How does nickel uptake on silica scale with acidity and concentration in dilute SC2?

Question

I mix SC2 from 1 volume of hydrochloric acid of 12 mol/L, 1 volume of hydrogen peroxide solution and 6 volumes of water, and then dilute it 100 times. The bath is at 298 K, holds 1 µg/L of free Ni²⁺ and is in contact with an oxide-covered silicon wafer. Suppose that a metal ion binds by displacing the proton of a silanol group:

SiOH + M^(z+) ⇌ SiOM^((z−1)+) + H⁺.

What fraction of the sites carries nickel, which dimensionless numbers control it, and where does one power law give way to another? Does a change of pH favour one metal over another, and what does further dilution do?

Answer

1. Premises and the isotherm

Write h = [H⁺], and m_i for the concentration of free ions of metal i, with charge number z_i. The premises are these.

(a) The surface has N_s identical, independent sites per unit area, in equilibrium with the bath. A site is SiOH, SiO⁻ or a metal complex, and one ion takes one site. The peroxide takes no part.

(b) Activities equal concentrations, and pH = −log₁₀(h/(1 mol/L)).

(c) The bath is a reservoir that fixes h and every m_i.

(d) The electrostatic potential ψ at the sites equals that of the bulk liquid, taken as zero.

Let θ_H, θ_O and θ_i be the fractions of sites present as SiOH, as SiO⁻ and as the complex of metal i. The law of mass action for the dissociation SiOH ⇌ SiO⁻ + H⁺ and for the exchange reads

Ka = h θ_O/θ_H,   K_i = h θ_i/(m_i θ_H).

Hence θ_O = θ_H Ka/h and θ_i = θ_H K_i m_i/h. The fractions add up to 1, which fixes θ_H and gives

θ_i = K_i m_i/S,   S = h + Ka + Σ_j K_j m_j,   (1)

together with θ_H = h/S and θ_O = Ka/S. Each term of S is thus the weight of one state of a site. The number of bound ions per unit area is Γ_i = N_s θ_i.

From here on K, m, θ and Γ without an index refer to nickel. The other metals enter through B, the sum of their K_j m_j, and cover the fraction θ_B = B/S.

2. Dimensional analysis

The exchange trades one dissolved ion for another, so K is a pure number, whereas Ka is a concentration. A coverage has no dimension and must depend on ratios of concentrations. Since each K_j appears in (1) in the product K_j m_j, three ratios suffice:

x = K m/h,   a = Ka/h,   b = B/h,

θ = x/(1 + a + x + b).   (2)

The site density drops out of θ and sets the scale of Γ. Taking the logarithm of (1) and differentiating gives the local scaling exponents:

∂ln θ/∂ln m = 1 − θ,
∂ln θ/∂ln h = −θ_H,
∂ln θ/∂ln Ka = −θ_O,
∂ln θ/∂ln B = −θ_B.   (3)

The exponent for K equals that for m. The four exponents in (3) add up to zero, which expresses that θ is unchanged when h, Ka and all metal concentrations are multiplied by one factor. They approach whole numbers when one state holds nearly all the sites, so the crossovers lie where the majority passes from one state to another.

For your bath, take the volumes as additive and the acid as fully dissociated. The undiluted mixture has the HCl concentration c₀ = 1.50 mol/L. Dilution by the factor D = 100 leaves c = c₀/D = 0.0150 mol/L, and with h = c the pH is 1.82. A nickel atomic mass of 58.69 amu gives m = 1.70 × 10⁻⁸ mol/L.

For the surface I assume N_s = 5 × 10¹⁴ cm⁻², Ka = 10⁻⁷ mol/L and K = 0.01. These are parameters of a model oxide, and the numbers that follow are the model's. With no other metal present,

x = 1.14 × 10⁻⁸,   a = 6.67 × 10⁻⁶,   θ = 1.14 × 10⁻⁸,   Γ = 5.68 × 10⁶ cm⁻².

Both x and a are far below 1, so nearly every site is SiOH, and the exponents for m and h are close to +1 and −1.

3. Small and large nickel concentration

Define the half-coverage concentration m½ = (h + Ka + B)/K and s = m/m½. Then (1) collapses onto one curve, θ = s/(1 + s), and the geometric series gives its two ends:

s ≪ 1:   θ = s(1 − s + …),
s ≫ 1:   θ = 1 − 1/s + …   (4)

The first line is linear uptake; its correction counts the sites that nickel has already taken. The second is saturation, in which Γ tends to N_s and the fraction of sites without nickel falls as 1/m. Since s is proportional to K, the same two lines describe weak and strong binding at fixed concentration.

The crossover lies at m = m½. The coverage rises from 1/10 to 9/10 as s goes from 1/9 to 9, a span of 1.91 decades. The linear law θ ≈ s overshoots by the relative amount (s − θ)/θ = s. In the setting m½ = 1.50 mol/L and s = 1.14 × 10⁻⁸, so the bath is in the linear regime.

4. Small and large acidity, silanol constant and competition

The three remaining parameters enter (1) in the same way. Let P be any one of h, Ka and B, and let R = S − P be the rest of the denominator. Then θ = K m/(R + P), and

P ≪ R:   θ = (K m/R)(1 − P/R + …),
P ≫ R:   θ = (K m/P)(1 − R/P + …).   (5)

The crossover is at P = R. There θ is half its value at P = 0, and the exponent in (3) is −1/2.

Protons (P = h). The crossover concentration is h* = Ka + K m + B. On the acid side θ ≈ (K m/h)(1 − h*/h), so the coverage grows tenfold per unit of pH at leading order. On the other side it levels off as θ ≈ (K m/h*)(1 − h/h*). For B = 0 the plateau is K m/(Ka + K m), which is close to 1 if K m ≫ Ka and close to K m/Ka if K m ≪ Ka. Raising the pH therefore need not fill the surface. Under premise (d) the model has its crossover at pH 7.00 and a plateau of θ = 0.00170.

Silanol constant (P = Ka). A small Ka lowers θ by the fraction Ka/(h + K m + B), which is 6.67 × 10⁻⁶ in the setting. For a large Ka most sites are SiO⁻, and θ ≈ (K/Ka)m with the relative correction −(h + K m + B)/Ka. Subtracting the dissociation from the exchange shows that K/Ka is the constant of SiO⁻ + Ni²⁺ ⇌ SiONi⁺. This reaction contains no proton, which accounts for the absence of h at leading order.

Competing metals (P = B). Dividing (1) by its value at B = 0 gives

θ(B)/θ(0) = 1 − θ_B.

A competitor thus displaces the same fraction of the nickel as it covers of the surface. Take a second metal with an assumed K₂ = 10. At the same molar concentration as the nickel it removes the fraction 1.14 × 10⁻⁵. To halve the nickel coverage it must reach m₂ = (h + Ka + K m)/K₂ = 0.00150 mol/L. Well above that concentration θ falls as 1/m₂. As long as the metals together cover a small fraction of the sites, each follows its own linear law.

5. The ratio of two metals

All metals share the denominator S, so for any two of them

θ₁/θ₂ = K₁m₁/(K₂m₂).   (6)

Under premises (a) to (d), and at fixed free-ion concentrations, this ratio is independent of pH, of Ka and of any third metal, at every coverage. A change of pH multiplies all metal coverages by the same factor. For nickel and the second metal at equal concentrations the ratio is 0.00100, on the acid side and on the plateau alike. For the nickel coverages that follow, set B = 0.

6. Dilution, water and chloride

Dilution leaves Ka unchanged, lowers h, and changes m in a way that depends on the source of the nickel. Let the undiluted mixture contain m₀ and the diluting water m_w, all as free ions. Then m = [m₀ + (D − 1)m_w]/D. With h = c₀/D ≫ h*,

θ ≈ (K/c₀)[m₀ + (D − 1)m_w].   (7)

The crossover is at D = 1 + m₀/m_w. Well below it, nickel and protons are diluted together and θ stays at K m₀/c₀, with the relative correction (D − 1)m_w/m₀. Well above it, the water supplies the nickel and θ grows in proportion to D − 1. Diluting your bath further to D = 1000 with nickel-free water thus leaves Γ unchanged at leading order. Doing so with water that holds 1 µg/L raises Γ to 5.68 × 10⁷ cm⁻².

The relation h = c has its own limit. With the ion product of water Kw, charge balance in the bulk requires h = c + Kw/h, so that h = [c + √(c² + 4Kw)]/2. Its two ends are

c ≫ √Kw:   h = c(1 + Kw/c² + …),
c ≪ √Kw:   h = √Kw + c/2 + …

For an assumed Kw = 10⁻¹⁴ (mol/L)², the crossover c = √Kw lies at D = 1.50 × 10⁷. In your bath Kw/c² = 4.44 × 10⁻¹¹.

The acid also supplies chloride, which matters when the total dissolved nickel m_T is fixed in place of the free concentration. Suppose that one complex NiCl⁺ forms, with β = [NiCl⁺]/(m[Cl⁻]), and that it does not adsorb. For m_T ≪ c the free chloride concentration is c, and m = m_T/(1 + βc). On the acid side θ ≈ K m_T/[c(1 + βc)], so

βc ≪ 1:   θ ≈ (K m_T/c)(1 − βc + …),
βc ≫ 1:   θ ≈ (K m_T/(βc²))(1 − 1/(βc) + …).   (8)

The exponent of c moves from −1 to −2 across c = 1/β, because the acid then both competes for sites and ties up the ion. An assumed β = 1 L/mol puts this crossover at D = 1.5. At D = 100 the complex holds 1.48 % of the dissolved nickel.

For two metals at fixed totals, (6) becomes the ratio of their products K_i m_T,i multiplied by (1 + β₂c)/(1 + β₁c). Adding HCl then changes the ratio of coverages unless β₁ = β₂, although the ratio at fixed free concentrations is constant.

7. A finite amount of liquid

Dividing a density per area by a density per volume gives a length. With Avogadro's constant N_A, define

ℓ = N_s/(N_A m½) = N_s K/[N_A(h + Ka)].

In the linear regime Γ = N_A m ℓ, so ℓ is the thickness of the layer of liquid that holds as much nickel as the surface does. In the setting ℓ = 5.54 nm.

Now lift premise (c) for nickel, keep h fixed and leave out the chloride complex. Let d be the volume of liquid per unit oxide area, and m_in the concentration before contact with a nickel-free surface. Conservation of nickel reads m_in = m + N_s θ/(N_A d). Divide by m½ and use m/m½ = θ/(1 − θ):

μ = θ/(1 − θ) + Λθ,   with μ = m_in/m½ and Λ = ℓ/d.

For θ ≪ 1 the right side is (1 + Λ)θ + θ² + …, and inverting the series gives

θ = μ/(1 + Λ) − μ²/(1 + Λ)³ + …

The first term is equivalent to Γ = N_A m_in ℓd/(ℓ + d), with the limits

Λ ≪ 1:   Γ ≈ N_A m_in ℓ(1 − Λ + …),
Λ ≫ 1:   Γ ≈ N_A m_in d(1 − 1/Λ + …).   (9)

In the first limit the bath acts as a reservoir. In the second the surface takes up nearly all the nickel, and K and pH drop out at leading order. At the crossover d = ℓ half the nickel is bound. For an assumed d = 1 cm, Λ = 5.54 × 10⁻⁷.

The same length decides between adsorption and carry-over. Suppose the wafer leaves the bath with a film of assumed thickness t = 1 µm, which evaporates and deposits all its nickel. That adds N_A m t = 1.03 × 10⁹ cm⁻², which is t/ℓ = 181 times the adsorbed amount. For this film, carry-over is the larger contribution.

8. A charged surface

Finally lift premise (d), with the bath again a reservoir of fixed free-ion concentrations. Let e be the elementary charge, k_B Boltzmann's constant, u = eψ/(k_B T) and q = exp(−u/2), so that q > 1 on a negative surface. By the Boltzmann distribution, the concentrations at the sites are h q² and m_i q^(2z_i). Putting these into the mass-action laws, with the constants unchanged, gives for nickel

θ = x q⁴/(q² + a + x q⁴),   θ_O = a/(q² + a + x q⁴).   (10)

Each SiONi⁺ carries +e and each SiO⁻ carries −e, so the surface charge per area is σ = eN_s(θ − θ_O). Let it be balanced by a planar Gouy–Chapman layer of point ions in a liquid of uniform permittivity ε. The layer is that of the 1:1 electrolyte HCl with h = c, which requires m q² ≪ c. The Grahame equation for it is

σ = [2εk_B T/(eλ)] sinh(u/2),   λ = √[εk_B T/(2e²N_A c)],

where λ is the Debye length. Equating the two expressions for σ brings in one new dimensionless number, G:

q − 1/q = G(a − x q⁴)/(q² + a + x q⁴),   G = e²N_s λ/(εk_B T).   (11)

If most sites are SiOH (a ≪ q²) and nickel carries little of the charge (x q⁴ ≪ a), equations (10) and (11) reduce to

q³ − q = g,   θ = x q²,   g = G a.   (12)

For small g put q = 1 + δ. Then 2δ + 3δ² + … = g, so δ = g/2 − 3g²/8 + …. For large g, start from q = g^(1/3) and iterate once to get q = g^(1/3) + 1/(3g^(1/3)) + …. Squaring gives

g ≪ 1:   θ = x(1 + g − g²/2 + …),
g ≫ 1:   θ = x(g^(2/3) + 2/3 + …).   (13)

Because λ ∝ h^(−1/2) and a ∝ 1/h, the number g scales as h^(−3/2). The exponent of h in θ therefore moves from −1 to −2 across g = 1, as long as the conditions for (12) hold.

With an assumed relative permittivity of 78, your bath has λ = 2.48 nm, G = 112 and g = 7.45 × 10⁻⁴. Charging raises θ by about the fraction g. The crossover g = 1 lies at the concentration h g^(2/3) = 1.23 × 10⁻⁴ mol/L, that is, at pH 3.91 and D = 1.22 × 10⁴. This concentration is 1230 times h*. On dilution the model thus meets the charging crossover before the plateau of section 4, and premise (d) requires g ≪ 1.

At fixed free nickel, solving (11) numerically and inserting q in (10) gives the following values, with Γ in cm⁻².

D = 100:  g = 7.45 × 10⁻⁴,  Γ = 5.68 × 10⁶ for ψ = 0,  5.68 × 10⁶ with charging
D = 1000:  g = 0.0236,  Γ = 5.68 × 10⁷ for ψ = 0,  5.81 × 10⁷ with charging
D = 10⁴:  g = 0.745,  Γ = 5.68 × 10⁸ for ψ = 0,  9.02 × 10⁸ with charging
D = 10⁵:  g = 23.6,  Γ = 5.64 × 10⁹ for ψ = 0,  4.68 × 10¹⁰ with charging

In the last row m q²/c = 0.00937 and x q⁴/a = 0.116. The bound nickel there offsets part of the negative charge, so (11) gives q² = 8.25, below the value 8.90 from the cubic (12).

With charging, the ratio of two coverages becomes

θ₁/θ₂ = [K₁m₁/(K₂m₂)] q^(2(z₁ − z₂)).   (14)

For ions of equal charge the potential cancels, and the ratio remains independent of pH. For unequal charges it depends on pH through q. A trivalent ion too dilute to affect q gains on nickel by the factor q², which is 1.0007 at D = 100 and 1.59 at D = 10⁴.

9. The corrections of sections 3 to 8 in order of size

Take the effects treated above one at a time, with no other metal present and with activities equal to concentrations as in premise (b). Their first-order relative changes to θ = K m/c in your bath are, from largest to smallest in magnitude:

chloride, if the stated nickel is the dissolved total:  −βc = −0.0150
surface charge:  +g = 7.45 × 10⁻⁴
dissociated sites:  −a = −6.67 × 10⁻⁶
depletion, if the stated nickel is the initial amount:  −Λ = −5.54 × 10⁻⁷
sites taken by nickel:  −x = −1.14 × 10⁻⁸
protons from water:  −Kw/c² = −4.44 × 10⁻¹¹

At fixed total dissolved nickel, the model's coverage is proportional to the dilution factor at leading order when D is well above the chloride crossover at D = 1.5 and well below the charging crossover at D = 1.22 × 10⁴. Your bath lies more than a factor of ten from each, and its adsorbed nickel is Γ ≈ N_s K m D/c₀ = 5.68 × 10⁶ cm⁻².

The plot below shows the coverage divided by the leading law K m D/c₀ against the dilution factor, with the model constants assumed above and 1 µg/L of nickel, taken as the dissolved total for the chloride curve and as the free concentration for the others. Chloride halves the coverage at D = 1.5, whereas charging raises it by the factor q², which reaches 8.25 at D = 10⁵, a little below the value from the cubic (12). Between the two crossovers, around your bath at D = 100, all the curves lie close to 1.

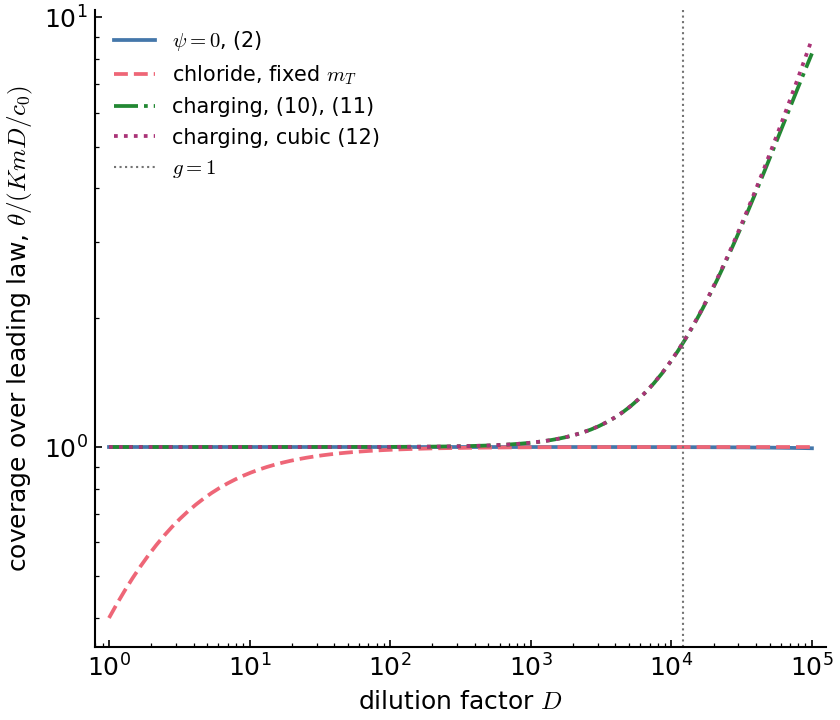

